Dear colleague,

Two plane waves suffice to derive Blackman's correction for your textured film. The general statement concerns a reflection that diffracts on its own, without absorption, in symmetric transmission (Laue) geometry at near-normal incidence, through a crystal plate of thickness $t$. Its dynamical and kinematic intensities, integrated over the excitation error $s$, have the ratio

$$R=\frac{I_{\rm dyn}}{I_{\rm kin}}=\frac{1}{\eta}\int_0^\eta J_0(2x)\,dx,\qquad \eta=\frac{\pi t}{\xi_g},\qquad (1)$$

where $\xi_g$ is the extinction distance and $J_0$ the Bessel function of order zero.

**The model.** Take a free-standing contact-metal film, such as bismuth, made of columnar grains that span the thickness along $z$ and whose intensities add. The electrons have charge $-e$, relativistic mass $m$, speed $v$ and wave number $k=1/\lambda=mv/h$. In each grain keep one real Fourier component of the potential, $V=V_g\,(e^{2\pi i\mathbf g\cdot\mathbf r}+e^{-2\pi i\mathbf g\cdot\mathbf r})$, with $V_g>0$ and $\mathbf g$ in the film plane. In the wave equation

$$\nabla^2\psi+\left(4\pi^2k^2+\frac{2emV}{\hbar^2}\right)\psi=0$$

keep two waves,

$$\psi=\phi_0(z)\,e^{2\pi i\mathbf k\cdot\mathbf r}+\phi_g(z)\,e^{2\pi i(\mathbf k+\mathbf g)\cdot\mathbf r}.$$

Assume slowly varying amplitudes, so that their second derivatives are dropped, and near-normal beams, so that $k_z$ is set to $k$. With $s=\frac{1}{2}(k^2-|\mathbf k+\mathbf g|^2)/k$, $w=s\xi_g$ and $\tau=\pi z/\xi_g$, matching the two exponentials gives

$$\frac{d}{d\tau}\begin{pmatrix}\phi_0\\ \phi_g\end{pmatrix}=iH\begin{pmatrix}\phi_0\\ \phi_g\end{pmatrix},\qquad H=\begin{pmatrix}0&1\\1&2w\end{pmatrix},$$

$$\xi_g=\frac{\pi\hbar v}{eV_g}=\frac{\pi\Omega}{\lambda|F|}.$$

Here $\Omega$ is the cell volume and $|F|=me\Omega V_g/2\pi\hbar^2$ is the modulus of the structure factor, a length.

**The rocking curve.** The square of $H-w$ is $q^2$ times the unit matrix, with $q=\sqrt{1+w^2}$. Hence

$$e^{iH\tau}=e^{iw\tau}\left[\cos q\tau+i(H-w)\frac{\sin q\tau}{q}\right].$$

Starting from $\phi_0=1$, $\phi_g=0$, the diffracted fraction at the exit face, $\tau=\eta$, is

$$P=|\phi_g|^2=\frac{\sin^2\!\big(\eta\sqrt{1+w^2}\big)}{1+w^2}.\qquad (2)$$

The kinematic approximation holds $\phi_0$ at 1 and gives $\sin^2(\eta w)/w^2$ instead.

**The sum over grains.** Let the tilts of your grains spread $s$ with constant density across the rocking curve. With that density divided out, the intensity of a reflection is $I=\int P\,ds$, taken over all $s$. The kinematic curve gives $I_{\rm kin}=\pi\eta/\xi_g$. For (2), write

$$I_{\rm dyn}=\frac{\pi}{\xi_g}G(\eta),\qquad G(\eta)=\frac1\pi\int_{-\infty}^{\infty}P\,dw.$$

Take the Laplace transform in $\eta$, with $p>0$. The integrand is non-negative, so the two integrations may be exchanged:

$$\int_0^\infty e^{-p\eta}G\,d\eta=\frac{2}{\pi}\int_{-\infty}^{\infty}\frac{dw}{p\,(p^2+4+4w^2)}=\frac{1}{p\sqrt{p^2+4}}.$$

Now $1/\sqrt{p^2+4}$ is the transform of $J_0(2\eta)$, and division by $p$ corresponds to integration from zero. Therefore

$$G(\eta)=\int_0^\eta J_0(2x)\,dx,$$

and $R=G/\eta$ is the general statement (1), at every thickness.

**The two limits.** The power series of $J_0$ gives

$$R=1-\frac{\eta^2}{3}+\frac{\eta^4}{20}-\dots$$

Its large-argument form, together with $G(\infty)=1/2$, gives

$$R\simeq\frac{1}{2\eta}\left[1+\frac{\sin(2\eta-\pi/4)}{\sqrt{\pi\eta}}\right],$$

so $R$ oscillates about $1/(2\eta)$ as it approaches that form. In terms of the structure factor,

$$I_{\rm dyn}\simeq\frac{\lambda^2t\,|F|^2}{\Omega^2}\quad(\eta\ll1),\qquad I_{\rm dyn}\to\frac{\lambda}{2}\frac{|F|}{\Omega}\quad(\eta\to\infty).$$

You can read the second law from (2). Replacing $\sin^2$ by its mean leaves a Lorentzian of height $1/2$ and full width $2/\xi_g$ in $s$. The height is then fixed, and the width supplies the single power of $|F|$.

The reduced thickness $\eta$ is the only parameter of $R$, so the logarithmic plot of (1) against it serves for every reflection in the model. You can see $R$ leave the kinematic value 1, where the $|F|^2$ law holds, and then oscillate with shrinking amplitude about the line $1/(2\eta)$, the $|F|$ law. The large-argument form follows these oscillations closely from the first minimum on.

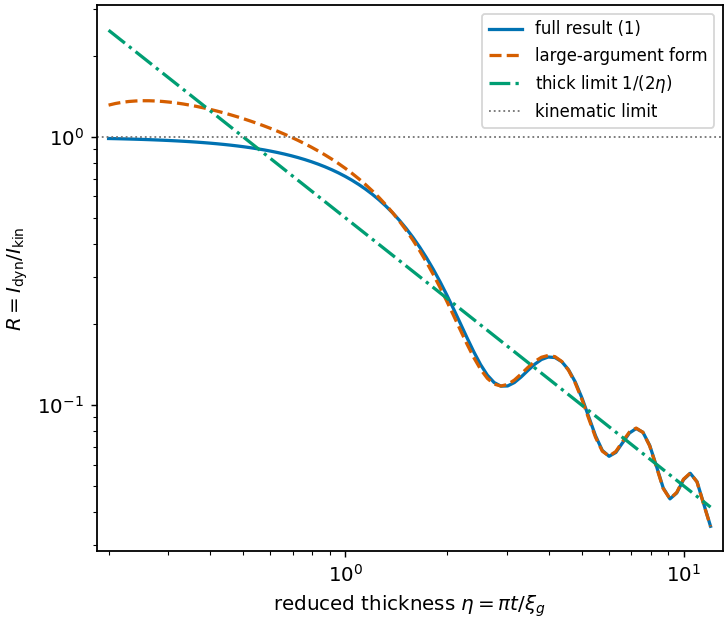

**Numbers.** Take electrons of kinetic energy 200 keV, for which $v/c$ is 0.695. Assume two reflections, excited in different grains, with $V_g$ equal to 10 V and 5 V. These are round model parameters, so the results are the model's and not those of bismuth. The extinction distances are 43.1 nm and 86.2 nm, and $|F_1|/|F_2|$ is 2.

Columns two to six refer to the first reflection. For column three I integrated (2) numerically up to $\eta q/\pi$ = 20 and used the mean of $\sin^2$ beyond. It agrees with (1) within a relative error of 0.0001.

| $t$ (nm) | $\eta$ | $R$ from (2) | $R$ from (1) | $1-\eta^2/3$ | $1/(2\eta)$ | $I_1/I_2$ |
|---|---|---|---|---|---|---|
| 2 | 0.146 | 0.993 | 0.993 | 0.993 | – | 3.98 |
| 10 | 0.729 | 0.836 | 0.836 | 0.823 | – | 3.50 |
| 20 | 1.46 | 0.483 | 0.483 | 0.292 | 0.343 | 2.31 |
| 40 | 2.92 | 0.117 | 0.117 | – | 0.172 | 0.973 |
| 80 | 5.83 | 0.0661 | 0.0661 | – | 0.0858 | 2.25 |

The ratio of dynamical intensities $I_1/I_2$ starts from 4, the $|F|^2$ law, and tends to 2, the $|F|$ law, but not monotonically. At 20 nm a kinematic analysis, which takes $\sqrt{I_1/I_2}$, would give you a structure-factor ratio of 1.52. At 40 nm the reflection with the larger $|F|$ is the weaker one.

**Inverting the correction.** At fixed $t$, $\eta$ is proportional to $|F|$ and $I_{\rm dyn}=\eta\,G(\eta)/t$. This rises with $|F|$ until its derivative, proportional to $G+\eta J_0(2\eta)$, first vanishes at $\eta_*$ = 1.71. The first reflection reaches that value at a thickness of 23.4 nm. If you know $t$ and that $\eta<\eta_*$, one normalised integrated intensity therefore fixes a single value of $|F|$.